# Field singularity at the edge of a Schottky gate

## Result

A metal edge rests on the flat surface of a semiconductor of relative permittivity $\varepsilon_s$. Between the free surface and the side wall of the metal lies a dielectric wedge of opening angle $\theta_a$ and relative permittivity $\varepsilon_a$. At a small distance $r$ from the edge the field varies as

$$E\propto r^{\nu-1},\qquad \varepsilon_s\cot(\nu\pi)+\varepsilon_a\cot(\nu\theta_a)=0,\qquad 0<\nu<1 .$$

Two geometries with closed solutions are:

- thin film, $\theta_a=\pi$: $\nu=\tfrac12$;
- vertical side wall, $\theta_a=\pi/2$: $\cos(\nu\pi)=-\varepsilon_a/(\varepsilon_s+\varepsilon_a)$.

The image-force lowering of the barrier under the metal then grows towards the edge as $r^{(\nu-1)/2}$, down to a core radius derived below. Among gates with the same current profile at the edge, the extra current scales with the perimeter.

## Model and conventions

The system is a Ni gate on an AlGaN/GaN stack, in a cross-section perpendicular to a straight edge. Polar coordinates $(r,\varphi)$ have their origin at the edge.

| Direction | What lies there |
|---|---|
| $\varphi=-\pi$ | base of the gate |
| $-\pi<\varphi<0$ | semiconductor |
| $\varphi=0$ | free semiconductor surface |
| $0<\varphi<\theta_a$ | outer dielectric |
| $\varphi=\theta_a$ | side wall (or top face of a thin film) |

The angle range is $0<\theta_a\le\pi$. The premises are:

1. The gate is an equipotential, $V=0$, on both faces.
2. Both media are linear, isotropic and homogeneous.
3. The region near the edge holds no net free or fixed charge, in the volume or on the free surface.
4. $V$ is continuous across the free surface.
5. $V>0$ in both media near the edge, so the field pulls electrons away from the gate.

For numbers, AlGaN and GaN are assumed to share one isotropic permittivity, set to the compiled GaN value along $c$, $\varepsilon_s=10.4$ (300 K, Ioffe Institute). The barrier layer is assumed thicker than the edge region, which leaves the charge at the heterojunction outside it. The outer dielectric is either vacuum, $\varepsilon_a=1$, or a passivation with an assumed $\varepsilon_a=7$.

## Derivation A: separation of variables

**Angular problem.** Away from the interface $\nabla^2V=0$. The product $V=r^\nu f(\varphi)$ gives $f''=-\nu^2f$ in each medium. The metal requires $f(-\pi)=f(\theta_a)=0$, and at $\varphi=0$ both $f$ and $\varepsilon f'$ are continuous.

Multiplying by $\varepsilon f$ and integrating by parts gives

$$\nu^2=\frac{\int_{-\pi}^{\theta_a}\varepsilon f'^2\,d\varphi}{\int_{-\pi}^{\theta_a}\varepsilon f^2\,d\varphi}.$$

The right side is positive, because $f'=0$ everywhere would make $f$ vanish. So $\nu$ is real and nonzero. A negative $\nu$ gives a field energy proportional to $\int_0 r^{2\nu-1}dr$, which diverges. Finite energy therefore selects $\nu>0$.

**Matching.** The solutions that vanish on the metal are

$$f=\begin{cases}A\sin[\nu(\varphi+\pi)], & -\pi<\varphi<0,\\ B\sin[\nu(\theta_a-\varphi)], & 0<\varphi<\theta_a.\end{cases}$$

The two conditions at $\varphi=0$ read

$$A\sin(\nu\pi)=B\sin(\nu\theta_a),\qquad \varepsilon_sA\cos(\nu\pi)=-\varepsilon_aB\cos(\nu\theta_a).$$

A nonzero pair $(A,B)$ exists if

$$\varepsilon_s\cos(\nu\pi)\sin(\nu\theta_a)+\varepsilon_a\sin(\nu\pi)\cos(\nu\theta_a)=0 .$$

For $0<\nu<1$ both sines are positive. Division by their product gives

$$\boxed{\varepsilon_s\cot(\nu\pi)+\varepsilon_a\cot(\nu\theta_a)=0}.$$

**One singular power.** On $0<\nu<1$ both cotangents decrease, and their weighted sum runs from $+\infty$ to $-\infty$. It has one zero there. At $\nu=\tfrac12$ the sum equals $\varepsilon_a\cot(\theta_a/2)\ge0$, so the root satisfies $\nu\ge\tfrac12$. All other admissible powers have $\nu\ge1$ and give bounded fields.

**The amplitude is nonzero.** Let $f_1$ be the angular function of this root, with $A>0$. Both of its sine arguments stay between 0 and $\pi$, so $f_1>0$ between the metal faces. Angular functions of different $\nu$ are orthogonal with weight $\varepsilon$. If $a_1$ is the coefficient of $r^\nu f_1$ in $V$, then

$$a_1r^\nu\int\varepsilon f_1^2\,d\varphi=\int\varepsilon Vf_1\,d\varphi>0 ,$$

because $V>0$. The singular term is therefore present. At the base of the gate the field is normal to the metal, with magnitude proportional to

$$\frac1r\left|\frac{\partial V}{\partial\varphi}\right|_{\varphi=-\pi}\propto \nu r^{\nu-1}.$$

**Special cases.** For $\theta_a=\pi$ the condition is $(\varepsilon_s+\varepsilon_a)\cot(\nu\pi)=0$, so $\nu=\tfrac12$ for any pair of permittivities. For $\theta_a=\pi/2$, the identity $\cot(\nu\pi/2)=[1+\cos(\nu\pi)]/\sin(\nu\pi)$ turns the condition into

$$\varepsilon_s\cos(\nu\pi)+\varepsilon_a[1+\cos(\nu\pi)]=0,$$

which gives the closed form for the vertical wall.

## Derivation B: polarisation charge and a conformal map

This route removes the dielectrics. It keeps the metal in vacuum and places the polarisation charge of the interface on the ray $\varphi=0$. Here $\varepsilon_s>\varepsilon_a$, and at first $\theta_a<\pi$.

**Condition on the charge.** Let $\sigma(r)$ be the surface density of polarisation charge. Let $\bar E$ be the mean of the normal field component $E_\varphi$ on the two sides of the interface. The field is $\bar E+\sigma/2\varepsilon_0$ on the dielectric side and $\bar E-\sigma/2\varepsilon_0$ on the semiconductor side. Continuity of $\varepsilon E_\varphi$ gives

$$\sigma=2\varepsilon_0\kappa\bar E,\qquad \kappa=\frac{\varepsilon_s-\varepsilon_a}{\varepsilon_s+\varepsilon_a}.$$

**Field of a line charge.** The vacuum region has opening angle $\pi+\theta_a$. Define $p=\pi/(\pi+\theta_a)$ and map

$$w=\rho e^{i\chi},\qquad \rho=r^p,\qquad \chi=p(\varphi+\pi).$$

The region becomes the upper half-plane, the metal becomes the real axis, and the interface becomes the ray $\chi=\beta$ with $\beta=p\pi$. A conformal map preserves line charge. With one image charge, a line charge $\lambda$ at $(\rho',\beta)$ has the potential

$$V=\frac{\lambda}{4\pi\varepsilon_0}\ln\frac{\rho^2+\rho'^2-2\rho\rho'\cos(\chi+\beta)}{\rho^2+\rho'^2-2\rho\rho'\cos(\chi-\beta)} .$$

At $\chi=\beta$ and $\rho\ne\rho'$ the denominator has zero angular derivative. The image term gives

$$E_\varphi=-\frac{p\lambda}{2\pi\varepsilon_0r}\,\frac{\sin2\beta}{\rho/\rho'+\rho'/\rho-2\cos2\beta}.$$

**Power-law charge.** Insert $\sigma=Sr^{\nu-1}$ and integrate over the ray, with $r'=re^{u/p}$ and $s=\nu/p$:

$$\bar E=-\frac{Sr^{\nu-1}}{2\pi\varepsilon_0}\,I,\qquad I=\int_{-\infty}^{\infty}\frac{e^{su}\sin2\beta}{2\cosh u-2\cos2\beta}\,du .$$

The integral converges for $0<s<1$, that is for $0<\nu<p$.

To evaluate it, close the contour along $\operatorname{Im}u=2\pi$, where the integrand is $e^{2\pi is}$ times its value on the real axis. The vertical sides vanish at infinity. The enclosed poles are $u=2i\beta$ and $u=2i(\pi-\beta)$, because $\pi/2<\beta<\pi$. The residues of $I$ add up to $e^{i\pi s}\sin[(2\beta-\pi)s]$, so

$$(1-e^{2\pi is})I=2\pi i\,e^{i\pi s}\sin[(2\beta-\pi)s],\qquad I=-\pi\frac{\sin[(2\beta-\pi)s]}{\sin(\pi s)} .$$

Since $\pi s=\nu(\pi+\theta_a)$ and $2\beta s=2\pi\nu$,

$$\bar E=\frac{Sr^{\nu-1}}{2\varepsilon_0}\,\frac{\sin[\nu(\pi-\theta_a)]}{\sin[\nu(\pi+\theta_a)]}.$$

**Self-consistency.** The condition $\sigma=2\varepsilon_0\kappa\bar E$ now requires

$$(\varepsilon_s+\varepsilon_a)\sin[\nu(\pi+\theta_a)]=(\varepsilon_s-\varepsilon_a)\sin[\nu(\pi-\theta_a)] .$$

Expanding the sines and dividing by $2\sin(\nu\pi)\sin(\nu\theta_a)$ gives

$$\boxed{\varepsilon_s\cot(\nu\pi)+\varepsilon_a\cot(\nu\theta_a)=0}.$$

**Existence of the root.** The ratio $\sin[\nu(\pi+\theta_a)]/\sin[\nu(\pi-\theta_a)]$ starts at $(\pi+\theta_a)/(\pi-\theta_a)>1$ for $\nu\to0$ and reaches 0 at $\nu=p$. It decreases in between, because $x\cot x$ decreases on $(0,\pi)$. It therefore equals $\kappa$, which lies between 0 and 1, at one point of $0<\nu<p$.

**Distant charges.** The power law is needed near the edge alone. With the polarisation charge at $r<R$ held fixed, changing the charge beyond the radius $R$, or adding distant electrodes, changes the potential at $r<R$ by a series in $r^{np}\sin(n\chi)$ with $n=1,2,\dots$. The resulting field starts at $r^{p-1}$, which is weaker than $r^{\nu-1}$ as $r\to0$ because $\nu<p$. Distant sources set $S$, taken as nonzero, and leave the exponent unchanged.

**Field at the gate.** The line-charge potential depends on $r$ and $r'$ through $r/r'$. Integrated with $\sigma=Sr'^{\nu-1}$ it gives $V\propto r^\nu$ at fixed angle, and hence $E\propto r^{\nu-1}$.

**Special cases.** For $\theta_a=\pi/2$ the self-consistency condition is $\sin(3\nu\pi/2)=\kappa\sin(\nu\pi/2)$. The identity $\sin3y=(1+2\cos2y)\sin y$ gives $\cos(\nu\pi)=(\kappa-1)/2=-\varepsilon_a/(\varepsilon_s+\varepsilon_a)$.

For $\theta_a=\pi$, $\beta=\pi/2$ and the image term vanishes. The leading potential of the distant sources, $r^{1/2}\sin\chi$, has no normal field at $\chi=\pi/2$. No polarisation charge is induced by it, and $\nu=p=\tfrac12$.

## Exponents for the gate

The tapered wall in the last row has an assumed angle $\theta_a=3\pi/4$.

| Edge | $\varepsilon_a$ | $\nu$ | Field exponent $\nu-1$ | Lowering exponent $(\nu-1)/2$ |
|---|---|---|---|---|
| Thin film | any | 1/2 | −1/2 | −1/4 |
| Vertical wall, vacuum | 1 | 0.528 | −0.472 | −0.236 |
| Vertical wall, passivated | 7 | 0.632 | −0.368 | −0.184 |
| Tapered wall, passivated | 7 | 0.556 | −0.444 | −0.222 |

For the vertical wall, $-\varepsilon_a/(\varepsilon_s+\varepsilon_a)$ falls as $\varepsilon_a$ rises. A larger $\varepsilon_a$ thus raises $\nu$ and weakens the singularity.

The plot below shows $\nu$ against the wedge angle for vacuum and for the passivation with $\varepsilon_a=7$, at fixed $\varepsilon_s=10.4$. Both curves fall as the wedge opens and meet at $\nu=\tfrac12$ for the thin film, $\theta_a=\pi$. At every smaller angle shown, the passivated edge has the larger $\nu$ and so the weaker singularity.

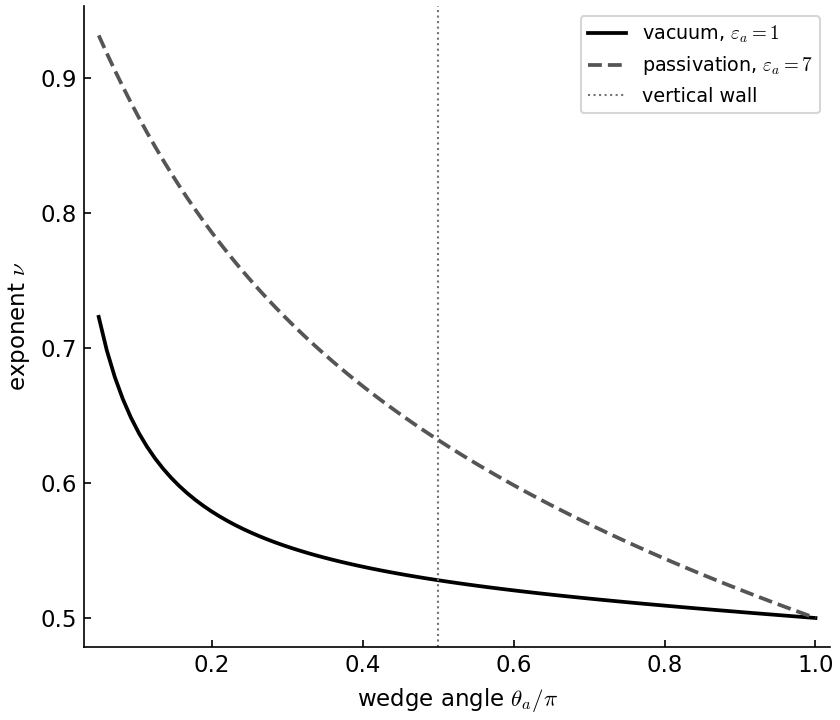

## From the field to the current

**Barrier lowering.** Consider an electron at depth $x$ below the gate base, at distance $r$ from the edge. If $x\ll r$, the metal acts as a plane and the field $E(r)$ is uniform over the depth $x$. The model uses $\varepsilon_s$ for the image force as well. With $q>0$ the elementary charge and $\Phi_0$ the barrier without lowering, the energy is

$$U(x)=\Phi_0-\frac{q^2}{16\pi\varepsilon_s\varepsilon_0x}-qEx .$$

Setting $dU/dx=0$ gives the position of the maximum and the lowering $q\Delta=\Phi_0-U(x_m)$:

$$x_m=\sqrt{\frac{q}{16\pi\varepsilon_s\varepsilon_0E}},\qquad \Delta=\sqrt{\frac{qE}{4\pi\varepsilon_s\varepsilon_0}}\propto r^{(\nu-1)/2}.$$

**Core radius.** Let the power law hold up to $r_1$, with $E(r_1)=E_1$, and let the field be $E_1$ under the rest of the gate. Write $x_{m1}$ and $\Delta_1$ for the values at $E_1$. Then $x_m=x_{m1}(r/r_1)^{(1-\nu)/2}$, and $x_m/r$ grows towards the edge. The plane picture is used where $x_m\le\eta r$, which means $r\ge r_c$ with

$$r_c=r_1\left(\frac{x_{m1}}{\eta r_1}\right)^{2/(1+\nu)} .$$

**Current.** Let the current be thermionic emission over the local barrier at temperature $T$, with density $J_1$ under the flat part. Then

$$J(r)=J_1\exp\left[\frac{q(\Delta(r)-\Delta_1)}{k_BT}\right],\qquad r_c<r<r_1 .$$

For a gate of area $A$ and perimeter $P$, whose edge has the same cross-section everywhere and a radius of curvature much larger than $r_1$,

$$I_{\rm gate}=J_1\left[A+P(\ell+\ell_c)\right],\qquad \ell=\int_{r_c}^{r_1}\left[\frac{J(r)}{J_1}-1\right]dr .$$

The length $\ell_c$ is the corresponding integral of the true current density over the core $r<r_c$. For gates of different size with the same materials, edge shape, $E_1$, $r_1$, $\eta$, $T$, $J_1$ and current profile in the core, both lengths are the same, and the excess current is proportional to $P$.

The formula for $J(r)$ cannot be continued to $r=0$. Its exponent contains $y=br^{-(1-\nu)/2}$ with $b>0$, and $e^y\ge y^m/m!$ for every positive integer $m$. Choosing $m(1-\nu)/2\ge1$ makes the integral diverge. The core needs the potential of the real edge shape.

**Worked example.** Take $T=300$ K and assumed values $E_1=10^{8}$ V/m, $r_1=20$ nm and $\eta=0.1$. For the vertical wall in vacuum:

- the flat part has $x_{m1}=0.588$ nm and $\Delta_1=0.118$ V;
- the core radius is $r_c=4.03$ nm;
- at $r_c$ the field is 2.13 times $E_1$, and the lowering is 0.172 V;
- the excess length is $\ell=22.7$ nm.

With the passivation and the same $E_1$, $r_1$ and $\eta$, the excess length falls to 12.7 nm.

For a long gate finger of assumed length $L=250$ nm between its two long edges, $P/A=2/L$ when the short ends are left out. In vacuum the strips outside the core add a fraction $2\ell/L=0.182$ to the area current. Halving $L$ at the same $E_1$ and $r_1$ doubles this fraction to 0.364.

## What each route assumes

**Both routes** use premises 1–4 of the model and a straight edge on the scale of $r$. The step from field to current is common to them. It adds the field direction of premise 5, the plane image force, thermionic emission and the cut at $r_c$.

**Derivation A** assumes that the potential near the edge can be expanded in separated solutions of finite energy. It puts no condition on the order of $\varepsilon_s$ and $\varepsilon_a$. It also uses premise 5: the sign of $V$ near the edge proves that the singular term is present.

**Derivation B** assumes a power-law polarisation charge and superposes the fields of line charges. Its integral converges for $\nu<p$, which the root satisfies when $\varepsilon_s>\varepsilon_a$ and $\theta_a<\pi$. The thin film is treated separately through the map. The nonzero amplitude $S$ is a premise here, whereas Derivation A proves the corresponding statement.